# Which DIIS weights suit a better final correction?

A self-consistent-field calculation on the fluorine atom (unrestricted Hartree–Fock, cc-pVDZ) has stored four Fock matrices $x_0,\dots,x_3$ with residuals $g_i$, input minus output. DIIS chooses weights $c_i$ with unit sum and steps to

$$x_4=\sum_i c_i x_i-C\sum_i c_i g_i ,\qquad C=I .$$

The weights minimize either the mixed residual or the mixed commutator of Fock and density matrices. Both choices are tried on the same stored points. The new error, measured from the converged solution, is the vector sum $L+U+M$:

- $L$ is the error an exact Newton step from $x_3$ would leave.
- $U=(J_3^{-1}-C)\sum_i c_i g_i$, where $J_3$ is the Jacobian of the residual at $x_3$.
- $M$ comes from the curvature of the residual between $x_3$ and the older points, and does not contain $C$.

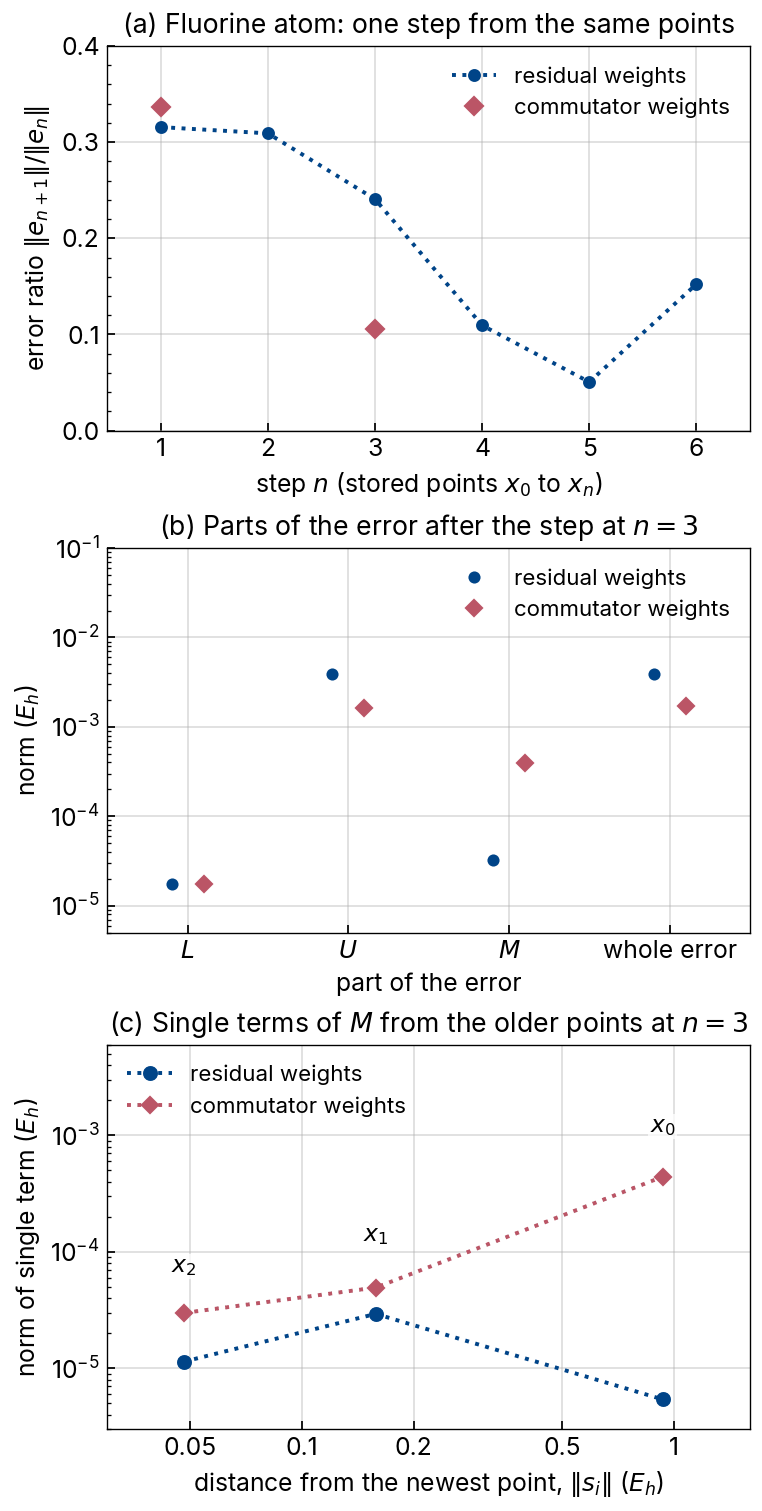

**Question.** Keep the four points and both sets of weights, but replace $C=I$ by $C=J_3^{-1}$. Which weights now give the smaller error?

- **A.** The commutator weights, by about the same factor as before.
- **B.** Neither by much, since $L$ is the same for both.
- **C.** The residual weights, by at least a factor of five.
- **D.** The figure can't decide, since it shows norms and not directions.

**Answer: C.** The new $C$ makes $U$ vanish and leaves $L$ and $M$ untouched. In panel (b), the residual weights have $\|L\|\approx2\times10^{-5}$ and $\|M\|\approx3\times10^{-5}\,E_h$, so their error is at most about $5\times10^{-5}\,E_h$. For the commutator weights $\|M\|\approx4\times10^{-4}\,E_h$, and $L$ can cancel no more than $2\times10^{-5}$ of it. At least $3.8\times10^{-4}\,E_h$ remains, more than seven times as much.

Panel (c) shows where the penalty arises. Each term of $M$ is a weight times a vector fixed by the points, so the vertical gap between the two markers at $x_0$ is the ratio of the weights on that point. The commutator weights lean far more on the most distant matrix.

**Why the others fail**

- **A** carries over the order of the "whole error" markers. That order is set by $U$, the part just removed.
- **B** is right about $L$, but $M$ also survives, and for the commutator weights it is far larger than $L$.
- **D** would hold if $L$ and $M$ were of similar size in both steps. Here the triangle inequality separates the two errors whatever the directions.

So with $C=I$ the commutator weights are the better choice at $n=3$, and with $C=J_3^{-1}$ the residual weights are. Even with $C=I$ the ranking depends on the history: compare the two markers at $n=1$ in panel (a).